# When does a wire count as flat?

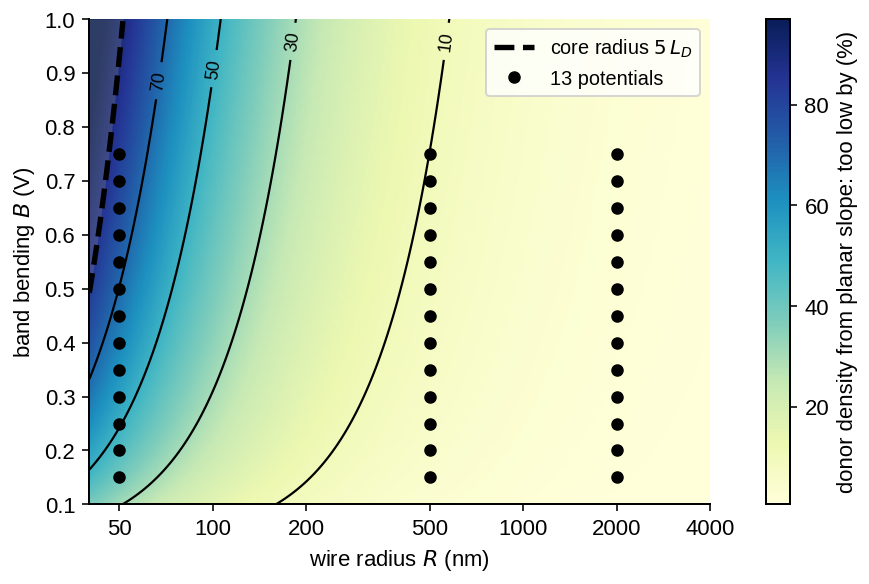

The map is a depletion-model calculation for n-type wires with $10^{18}$ donors per cm³ and relative permittivity 8. Donor density is read from the local slope of $1/C^2$ against potential, as if the surface were flat.

**1. How large is the error at the top dot for 2000 nm?**

Start at the top dot for 500 nm and read the contour it touches. At equal bending, both wires have nearly the same thin depleted shell, so the error scales as $1/R$. Four times the radius leaves a quarter of it: about 2.5%.

**2. Can small bending rescue the 50 nm wire?**

Not within these dots: even the lowest lies above the 30% line. The slope returns the true density times the undepleted fraction of the cross-section. Where the column crosses the 50% line, the core radius is $50/\sqrt2\approx35$ nm. A 15 nm shell costs half the density.

**3. Along the 10% line, $B$ rises tenfold. Does $R^2$?**

Read the radii at the line's two ends: $R^2$ grows about 13-fold. A fixed depleted fraction requires $R^2\propto B-kT/q$, with $kT/q\approx0.026$ V, and $0.974/0.074\approx13$. The thermal term takes a quarter of the bending at the bottom, under 3% at the top.